# Zero-dimensional cavity and site-exclusion lattice gas

**Conventions.** Particles are classical and in equilibrium at temperature $T$ and chemical potential $\mu$. Write $\beta=1/k_BT$, let $\Lambda$ be the thermal wavelength, and set $0\ln 0=0$. In an external potential $v(\mathbf r)$ the equilibrium number density $n(\mathbf r)$ minimises

$$\Omega[n]=F[n]+\int (v-\mu)\,n\,d^3r .\tag{1}$$

The minimum is the grand potential $\Omega=-k_BT\ln\Xi$, with $\Xi$ the grand partition function. By the basic theorem of density functional theory, the intrinsic free energy $F[n]$ at given $T$ and given interaction does not depend on $v$. It is split into an ideal and an excess part:

$$F=F_{\rm id}+F_{\rm ex},\qquad \beta F_{\rm id}=\int n\,[\ln(n\Lambda^3)-1]\,d^3r .$$

Gibbs' inequality states that $\sum P\ln(P/P_0)\ge0$ for normalised distributions $P$ and $P_0$, with equality precisely when $P=P_0$; the same holds for integrals. Taking for $P_0$ the grand-canonical distribution over states of energy $E$ and particle number $N$ gives

$$\Omega\le\sum P\,(E-\mu N+k_BT\ln P),\tag{2}$$

with equality for the equilibrium distribution.

## Problem 1. A cavity for one particle

The centres of hard spheres of diameter $\sigma$ are confined to a region $D$ of nonzero volume. Any two points of $D$ are less than $\sigma$ apart. Otherwise the shape is arbitrary, and $D$ may consist of separate pockets. The potential $v$ is infinite outside $D$; inside it is finite, with $e^{-\beta v}$ integrable. Such a region is called a zero-dimensional cavity.

Find $\Xi$, the mean occupation $\eta$, its variance and the density profile. Express $\Omega$ through $\eta$.

**Solution.** Two spheres in $D$ overlap, so every term of $\Xi$ with $N\ge2$ vanishes. The empty and the singly occupied cavity remain:

$$\Xi=1+z,\qquad z=\frac{e^{\beta\mu}}{\Lambda^3}\int_D e^{-\beta v}\,d^3r .$$

Their probabilities are $1/(1+z)$ and $z/(1+z)$. Hence

$$\eta=\frac{z}{1+z},\qquad \Xi=\frac1{1-\eta},\qquad \beta\Omega=\ln(1-\eta),\tag{3}$$

and $0<\eta<1$ for every finite $\mu$. Since $N^2=N$ for $N=0$ and $N=1$, the variance of $N$ is $\eta(1-\eta)$.

The density is the statistical weight of one particle at $\mathbf r$, divided by $\Xi$:

$$n(\mathbf r)=(1-\eta)\,\frac{e^{\beta[\mu-v(\mathbf r)]}}{\Lambda^3}.\tag{4}$$

Its integral is $(1-\eta)z=\eta$, as required. Equation (4) is the ideal-gas profile multiplied by the probability that the cavity is empty.

## Problem 2. The excess free energy

(a) Eliminate the potential and find $F_{\rm ex}[n]$ for profiles confined to $D$.

(b) Find the excess chemical potential, and examine the limits $\eta\to0$ and $\eta\to1$.

(c) Find the direct correlation function and verify the Ornstein–Zernike equation.

**Solution.** (a) Take a profile that is positive in $D$, has finite $F_{\rm id}$ and has $\eta=\int n\,d^3r<1$. By (4) it is the equilibrium profile of the potential given by

$$\beta(\mu-v)=\ln(n\Lambda^3)-\ln(1-\eta).$$

Solve (1) for $F$, then insert this potential and (3):

$$\beta F=\beta\Omega+\int\beta(\mu-v)\,n\,d^3r=\ln(1-\eta)+\int n\ln(n\Lambda^3)\,d^3r-\eta\ln(1-\eta).$$

Subtract $\beta F_{\rm id}=\int n\ln(n\Lambda^3)\,d^3r-\eta$. The integrals cancel:

$$\boxed{\beta F_{\rm ex}=\Phi(\eta)\equiv\eta+(1-\eta)\ln(1-\eta)}\tag{5}$$

The shape of $D$, the form of the profile, $\sigma$ and $\Lambda$ have all dropped out. The result holds for every cavity that admits at most one particle.

(b) Since $\delta\eta/\delta n(\mathbf r)=1$ in $D$, the excess chemical potential is uniform there:

$$\beta\mu_{\rm ex}=\frac{\delta\,\beta F_{\rm ex}}{\delta n(\mathbf r)}=\Phi'(\eta)=-\ln(1-\eta).\tag{6}$$

So $e^{-\beta\mu_{\rm ex}}=1-\eta$ is the probability that an added sphere finds room. Expand the logarithm and integrate from $\Phi(0)=0$:

$$\Phi(\eta)=\sum_{k=2}^\infty\frac{\eta^k}{k(k-1)}=\frac{\eta^2}{2}+\frac{\eta^3}{6}+\dots$$

The Mayer function equals $-1$ for every pair of points in $D$. The second virial term of $\beta F_{\rm ex}$ is therefore $\tfrac12\left(\int n\,d^3r\right)^2=\eta^2/2$, in agreement with the series.

For $\eta\to1$, $\mu_{\rm ex}$ diverges while $\Phi\to1$. Then $\beta F\to\int n\ln(n\Lambda^3)\,d^3r$, the intrinsic free energy of a single particle with probability density $n$. The excess part cancels the term $-1$ in the integrand of $\beta F_{\rm id}$.

(c) The direct correlation function is

$$C(\mathbf r,\mathbf r')=-\frac{\delta^2\beta F_{\rm ex}}{\delta n(\mathbf r)\,\delta n(\mathbf r')}=-\frac1{1-\eta}.$$

The pair density vanishes, so the total correlation function is $h=-1$ throughout $D$. The Ornstein–Zernike equation requires

$$h(\mathbf r,\mathbf r')=C(\mathbf r,\mathbf r')+\int C(\mathbf r,\mathbf r'')\,n(\mathbf r'')\,h(\mathbf r'',\mathbf r')\,d^3r''.$$

Its right side is $C(1-\eta)=-1$, equal to its left side.

## Problem 3. From a cavity to a site

Minimise $\Omega[n]$ over the form of the profile at fixed $\eta$. Show that the interior of the cavity then enters through a single number, the site level $V$ defined by

$$e^{-\beta V}=\frac1{\Lambda^3}\int_D e^{-\beta v}\,d^3r .\tag{7}$$

**Solution.** Introduce the normalised distribution $p(\mathbf r)=e^{\beta(V-v)}/\Lambda^3$. Then $\beta v=\beta V-\ln(p\Lambda^3)$, and

$$\beta F_{\rm id}+\beta\int vn\,d^3r=\eta\ln\eta-\eta+\beta V\eta+\eta\int\frac n\eta\,\ln\frac{n/\eta}{p}\,d^3r .$$

By Gibbs' inequality the last term is non-negative and vanishes for $n=\eta p$. The excess part (5) is constant at fixed $\eta$, so $n=\eta p$ is the minimiser. On adding $\Phi(\eta)-\beta\mu\eta$, the terms $-\eta$ and $+\eta$ cancel:

$$\beta\Omega(\eta)=f(\eta)+\beta(V-\mu)\,\eta,$$

$$f(\eta)\equiv\eta\ln\eta+(1-\eta)\ln(1-\eta).\tag{8}$$

The level $V$ is a free energy: it contains the entropy of motion inside the cavity. For a constant potential $v_0$ in a volume $|D|$, (7) gives $V=v_0-k_BT\ln(|D|/\Lambda^3)$. A cavity made of $m$ identical, mutually exclusive pockets has a level lower by $k_BT\ln m$ than one pocket, and the same function $f$.

## Problem 4. The site-exclusion lattice gas

Take $M$ cavities with levels $V_i$. Points in different cavities are at least $\sigma$ apart, so particles in different cavities do not interact. A lattice state is a list of occupation numbers $s_i\in\{0,1\}$, with means $\rho_i$.

(a) Find the intrinsic free energy of the lattice, defined as the minimum of $k_BT\sum P\ln P$ over all distributions $P(s)$ with the given means.

(b) Find the equilibrium occupations and show that they are unique.

(c) Check (a) by counting states on a uniform lattice.

(d) Compare with the result obtained without the excess free energy.

**Solution.** (a) Integrate over the position of the particle in each occupied cavity. By (7) the state $s$ has the weight $\exp[-\beta\sum_i(V_i-\mu)s_i]$, which corresponds to $E=\sum_iV_is_i$. All that follows rests on this weight, so it holds for any set of two-state sites with additive levels.

The product distribution with the given means is

$$P_0(s)=\prod_i\rho_i^{s_i}(1-\rho_i)^{1-s_i}.$$

Its logarithm is linear in the $s_i$. Hence $\sum P\ln P_0=\sum_if(\rho_i)$ for every $P$ with these means, and

$$\sum P\ln P=\sum_if(\rho_i)+\sum P\ln\frac P{P_0}.$$

By Gibbs' inequality the minimum lies at $P=P_0$:

$$\boxed{\beta F=\sum_i\left[\rho_i\ln\rho_i+(1-\rho_i)\ln(1-\rho_i)\right]}\tag{9}$$

Since $f(\rho)=\rho(\ln\rho-1)+\Phi(\rho)$, this is an ideal lattice term plus one cavity term (5) for each site.

(b) The mean of $E-\mu N$ is fixed by the $\rho_i$. By (2), equilibrium is the minimum of

$$\beta\Omega[\rho]=\sum_i\left[f(\rho_i)+\beta(V_i-\mu)\rho_i\right].$$

The derivatives of $f$ are

$$f'(\rho)=\ln\frac{\rho}{1-\rho},\qquad f''(\rho)=\frac1{\rho(1-\rho)}\ge4 .$$

So $\Omega[\rho]$ is strictly convex, and its stationary point is the unique minimum. The condition $f'(\rho_i)=\beta(\mu-V_i)$ gives

$$\boxed{\rho_i=\frac1{e^{\beta(V_i-\mu)}+1}}\tag{10}$$

This is the Fermi function, obtained here for classical particles from the restriction $s_i\le1$. At the minimum,

$$\beta\Omega=\sum_i\ln(1-\rho_i)=-\sum_i\ln\left[1+e^{\beta(\mu-V_i)}\right],$$

the sum of the single-cavity results (3). The response $\partial\rho_i/\partial(\beta\mu)=\rho_i(1-\rho_i)$ equals the variance found in Problem 1.

(c) There are $\binom MN$ ways to place $N=\rho M$ particles on $M$ sites. Stirling's formula gives, for $M\to\infty$ at fixed $\rho$,

$$-\frac1M\ln\binom MN\to\rho\ln\rho+(1-\rho)\ln(1-\rho),$$

which is (9) per site.

(d) Without $\Phi$ the stationarity condition gives the Boltzmann form $\rho_i^{\rm id}=e^{\beta(\mu-V_i)}$. At equal $\mu$, (10) reads $\rho_i=\rho_i^{\rm id}/(1+\rho_i^{\rm id})$, so $\rho_i^{\rm id}/\rho_i=1/(1-\rho_i)$. The two agree as $\rho_i\to0$. For $\mu>V_i$ the Boltzmann form puts more than one particle on the site.

## Problem 5. Interactions between sites

Add finite pair energies:

$$E=\sum_iV_is_i+\tfrac12\sum_{i,j}w_{ij}s_is_j,\qquad w_{ij}=w_{ji},\quad w_{ii}=0 .$$

(a) Derive an upper bound on $\Omega$ from product distributions, and find the occupations that minimise it. Give a sufficient condition for uniqueness.

(b) Evaluate the bound for two sites with $V_1=V_2=\mu$ and $\beta w_{12}=1$.

**Solution.** (a) Under $P_0$ the mean of $s_is_j$ is $\rho_i\rho_j$ for $i\ne j$. Inequality (2) becomes

$$\Omega\le\Omega_{\rm mf}[\rho]=\sum_i\left[k_BTf(\rho_i)+(V_i-\mu)\rho_i\right]+\tfrac12\sum_{i,j}w_{ij}\rho_i\rho_j .$$

This defines the mean-field functional. Because $f'$ tends to $-\infty$ at $\rho=0$ and to $+\infty$ at $\rho=1$, the minimum has $0<\rho_i<1$ and is stationary:

$$\rho_i=\frac1{\exp\left[\beta\left(V_i+\sum_jw_{ij}\rho_j-\mu\right)\right]+1}.\tag{11}$$

The form (10) survives, with each level shifted by the mean interaction with the other sites.

The Hessian of $\Omega_{\rm mf}$ is $k_BTf''(\rho_i)\delta_{ij}+w_{ij}$. Let $\lambda$ be the lowest eigenvalue of the matrix $w$. Since $f''\ge4$, the Hessian is positive definite if $4k_BT+\lambda>0$, and (11) then has one solution.

(b) Here $\beta\lambda=-1$, so the solution is unique and hence symmetric. It obeys $\rho=1/(e^\rho+1)$, which gives $\rho$ = 0.401. The bound is $\beta\Omega_{\rm mf}=2f(\rho)+\rho^2$ = −1.186. The sum over the four states gives $\Xi=3+e^{-1}$ and $\beta\Omega$ = −1.214, which lies below the bound.

## Problem 6. Segregation without charge

A polycrystalline film of a memory oxide is represented by a model of ceria, CeO$_2$, with the following premises.

- Each oxygen site is either filled or vacant. The vacancy is the particle, with $s_i=1$.
- Sites in the grains have level $0$. The grain interior is a reservoir with vacancy fraction $c<1/2$.
- The grain boundary is one layer of sites with level $-g$. The binding free energy $g>0$ is assumed independent of the vacancy fraction $\theta$ in that layer.

Find $\theta$ when the vacancies do not interact beyond site exclusion. At which $g$ is the layer half filled?

**Solution.** Apply (10) to the grain interior. This fixes

$$\beta\mu=\ln\frac c{1-c}.\tag{12}$$

The boundary has the same chemical potential, so $f'(\theta)=\beta(\mu+g)$, or

$$\frac\theta{1-\theta}=\frac c{1-c}\,e^{\beta g}.\tag{13}$$

This is the Langmuir–McLean isotherm. The enrichment $\theta/c=e^{\beta g}/(1-c+ce^{\beta g})$ tends to $e^{\beta g}$ as $c\to0$ at fixed $g$. It tends to $1/c$ as $g\to\infty$ at fixed $c$. Half filling occurs when the boundary level equals $\mu$, that is at

$$g=k_BT\ln\frac{1-c}{c}.$$

## Problem 7. Charged vacancies and the space-charge layer

Extend the model by these premises.

- A vacancy has the charge $q=Ze$ relative to a filled site, with $e$ the elementary charge and the assumed charge number $Z$ = 2.
- Immobile acceptors supply a background charge $-qc$ per site, in the grains and in the boundary. There are no other charges.
- The boundary is the plane $x=0$, with $N_b$ sites per area. The two grains fill the half-spaces on either side, with $n_O$ sites per volume.
- The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform; SI units are used.
- The Coulomb interaction is treated in mean field. The level shift in (11), background included, is taken as $q\varphi(x)$. The potential $\varphi$ solves Poisson's equation for the mean charge, spread into a continuum. Both $\varphi$ and $\varphi'$ vanish deep in the grains.

Derive one equation for the boundary potential $\varphi_0=\varphi(0)$, and show that it has one solution.

**Solution.** *Occupations.* Put $u=\beta q\varphi$ and $u_0=\beta q\varphi_0$. The chemical potential is still (12). Equation (11) gives, in the grains and in the boundary,

$$\rho(u)=\frac{ce^{-u}}{1-c+ce^{-u}},\qquad\theta=\frac1{1+\frac{1-c}{c}\,e^{u_0-\beta g}}.\tag{14}$$

*Poisson's equation.* For $x\ne0$ it reads $\varepsilon\varphi''=-qn_O(\rho-c)$, or

$$\ell^2u''=1-\frac{\rho(u)}c,\qquad\ell^2=\frac{\varepsilon k_BT}{q^2n_Oc}.\tag{15}$$

Multiply by $u'$ and integrate from the grain interior, where $u=u'=0$:

$$\tfrac12\ell^2u'^2=G(u),\qquad G(u)=u+\frac1c\ln\left(1-c+ce^{-u}\right).\tag{16}$$

The derivative $G'=1-\rho/c$ has the sign of $u$, and $G(0)=0$, so $G>0$ for $u\ne0$. The solution that decays for $x>0$ obeys $\ell u'=-\operatorname{sgn}(u)\sqrt{2G}$. The solution for $x<0$ is its mirror image. For $u\to0$, $G\simeq(1-c)u^2/2$, so the tail decays exponentially with the length $\ell/\sqrt{1-c}$.

*Gauss's law.* The boundary carries the charge $qN_b(\theta-c)$ per area, which equals $-2\varepsilon\varphi'(0^+)$. The factor 2 counts the two grains. With $\varepsilon k_BT/q=qn_Oc\,\ell^2$ this becomes

$$\boxed{\theta-c=K\operatorname{sgn}(u_0)\sqrt{2G(u_0)},\qquad K=\frac{2n_Oc\,\ell}{N_b}}\tag{17}$$

with $\theta$ from (14).

*Uniqueness.* The left side of (17) falls strictly with $u_0$ and the right side rises strictly. At $u_0=0$ the left side is positive and the right side is zero. At $u_0=\beta g$ the left side is zero and the right side is positive. There is thus one root, with $0<q\varphi_0<g$. The boundary is positively charged, and $\rho<c$ on both sides of it.

Raising $g$ raises the left side at fixed $u_0$. Hence $u_0$ increases with $g$, and by (17) so does $\theta$.

*Depletion width.* Define $d$ so that $n_Oc\,d$ is the number of vacancies missing per area from one grain. By (15) and (16),

$$d=\int_0^\infty\left(1-\frac\rho c\right)dx=-\ell^2u'(0^+)=\ell\sqrt{2G(u_0)}.\tag{18}$$

Equation (17) then reads $N_b(\theta-c)=2n_Oc\,d$. The vacancies gained by the boundary are those lost by the two space-charge layers.

## Problem 8. A ceiling on the boundary potential

(a) Show that site exclusion bounds $\varphi_0$ from above, however large $g$ is.

(b) Repeat Problem 7 without the excess free energy $\Phi$. At which $g$ does $\theta$ reach 1?

**Solution.** (a) Since $\theta<1$, (17) gives $G(u_0)<\tfrac12(1-c)^2/K^2$. Dropping the positive term $ce^{-u}$ inside the logarithm of (16) gives $G(u)>u+c^{-1}\ln(1-c)$. Together,

$$u_0<\frac12\left(\frac{1-c}{K}\right)^2-\frac{\ln(1-c)}c .$$

Multiply by $k_BT/q$ and insert $K$ and $\ell$:

$$\varphi_0<\varphi^*=\frac{qN_b^2(1-c)^2}{8\varepsilon n_Oc}-\frac{k_BT}{qc}\ln(1-c).\tag{19}$$

The bound does not contain $g$. Because $u_0$ stays bounded, (14) gives $\theta\to1$ as $g\to\infty$.

(b) Without $\Phi$, the reservoir fixes $\beta\mu=\ln c$. The occupations are $\rho=ce^{-u}$ and $\theta=ce^{\beta g-u_0}$. Integrating (15) gives $G_{\rm id}(u)=u-1+e^{-u}$, and the charge balance becomes

$$ce^{\beta g-u_0}-c=K\sqrt{2G_{\rm id}(u_0)}.\tag{20}$$

If $u_0$ stayed bounded as $g\to\infty$, the left side would diverge while the right side stayed finite. So $u_0$ grows without bound, and with it $\theta=c+K\sqrt{2G_{\rm id}(u_0)}$. The value $\theta=1$ is reached at $g=g_c$, where

$$G_{\rm id}(u_c)=\frac12\left(\frac{1-c}{K}\right)^2,\qquad g_c=k_BT\,(u_c-\ln c).\tag{21}$$

For $g>g_c$ the ideal treatment assigns more vacancies to the boundary than it has sites.

## Problem 9. Oxygen vacancies at a grain boundary of the ceria model

The film is equilibrated at $T$ = 800 K. All parameters in the table are assumed, so the results are those of the model and are not measured properties of ceria.

| Assumed parameter | Value |
|---|---|
| Oxygen site density $n_O$ | 50 nm$^{-3}$ |
| Vacancy fraction in the grain interior $c$ | 0.001 |
| Relative permittivity $\varepsilon_r$ | 30 |
| Density of binding sites in the boundary $N_b$ | 0.3 nm$^{-2}$ |
| Binding free energy $g$ | 1.0 eV |

(a) Find $\theta$ with the charge left out.

(b) Include the charge. Find $\theta$, $\varphi_0$, the depletion width and the vacancy fraction next to the boundary.

(c) Split $g$ into its electrostatic, ideal and exclusion parts.

(d) Repeat (b) for the assumed values $g$ = 0.5 eV and 1.5 eV, and compare with the ideal treatment.

**Solution.** (a) The thermal energy is $k_BT$ = 68.9 meV, so $\beta g$ = 14.5. By (13), the fraction of boundary sites that still hold oxygen is $1-\theta$ = 5.01 × 10⁻⁴. Half filling would need $g$ = 0.476 eV.

(b) Equations (15) and (17) give $\ell$ = 0.756 nm and $K$ = 0.252. The root of (17) is $u_0$ = 6.15. Hence

- the boundary potential is $\varphi_0$ = 0.212 V;
- the vacancy fraction in the boundary is $\theta$ = 0.810, an enrichment $\theta/c$ of 810;
- the boundary holds $N_b(\theta-c)$ = 0.243 excess vacancies per nm$^2$;
- the depletion width (18) is $d$ = 2.43 nm on each side;
- next to the boundary, (14) gives $\rho(u_0)/c$ = 0.00214.

The repulsion lowers $\theta$ below its value in (a). For half filling, set $\theta=1/2$ in (17), solve for $u_0$, and use $g=k_BT\{u_0+\ln[(1-c)/c]\}$ from (14). The binding free energy required rises to 0.677 eV.

(c) Solve the second of equations (14) for $g$:

$$g=q\varphi_0+k_BT\ln\frac\theta c+k_BT\ln\frac{1-c}{1-\theta}.$$

The electrostatic term is 0.424 eV and the ideal term is 0.462 eV. The last term is 0.114 eV. By (6) it is the difference of the cavity excess chemical potential between a boundary site and a site in the grain interior.

(d) Solve (17) with exclusion and (20) without it.

| $g$ (eV) | $\theta$ | $\varphi_0$ (V) | $\theta$, ideal | $\varphi_0$ (V), ideal |
|---|---|---|---|---|
| 0.5 | 0.274 | 0.046 | 0.308 | 0.053 |
| 1.0 | 0.810 | 0.212 | 0.922 | 0.265 |
| 1.5 | 0.998 | 0.304 | 1.314 | 0.502 |

In each row the ideal treatment gives the larger occupation and the larger potential. By (21) it fills the boundary at $g_c$ = 1.09 eV, and in the last row it exceeds one vacancy per site.

With exclusion, (19) sets the ceiling $\varphi^*$ = 0.305 V. At $g$ = 1.5 eV the boundary potential has reached 99.6 % of it. The boundary layer of the model is then saturated: stronger binding can raise $\varphi_0$ by no more than the remaining 1.3 mV, because the number of sites limits the charge that the layer can hold.

The boundary potential levels off just below the ceiling $\varphi^*$ when site exclusion is kept, whereas the ideal potential crosses it near $g_c$ and keeps rising, with more than one vacancy per site. The curves show $\varphi_0$ against $g$ from (17) and (20) at $T$ = 800 K, with $c$ = 0.001, $N_b$ = 0.3 nm$^{-2}$ and the other parameters unchanged. They merge for weak binding, where few boundary sites are vacant.

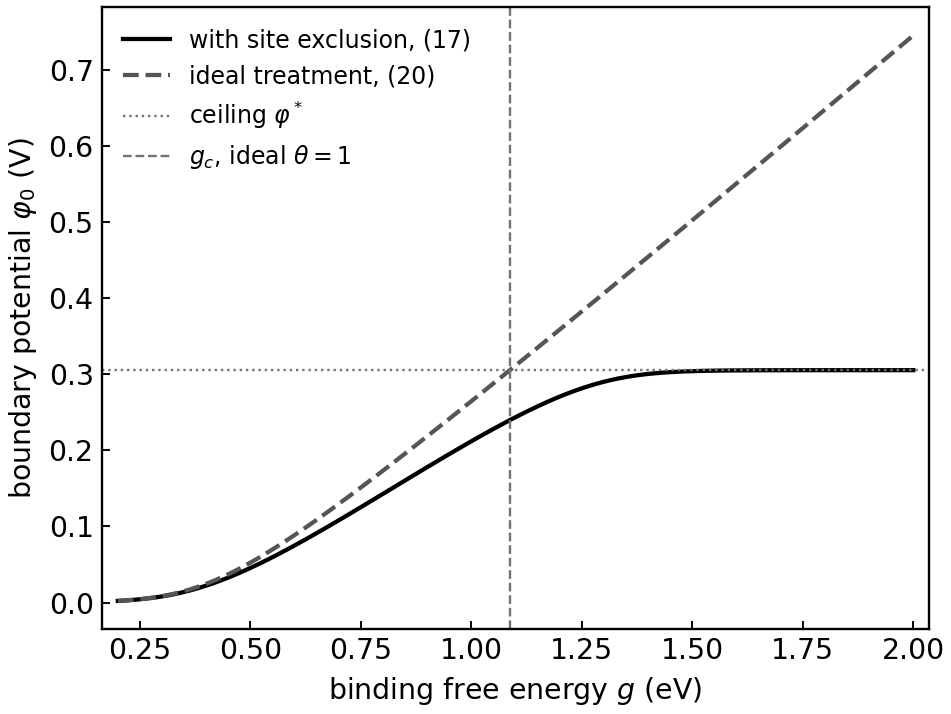

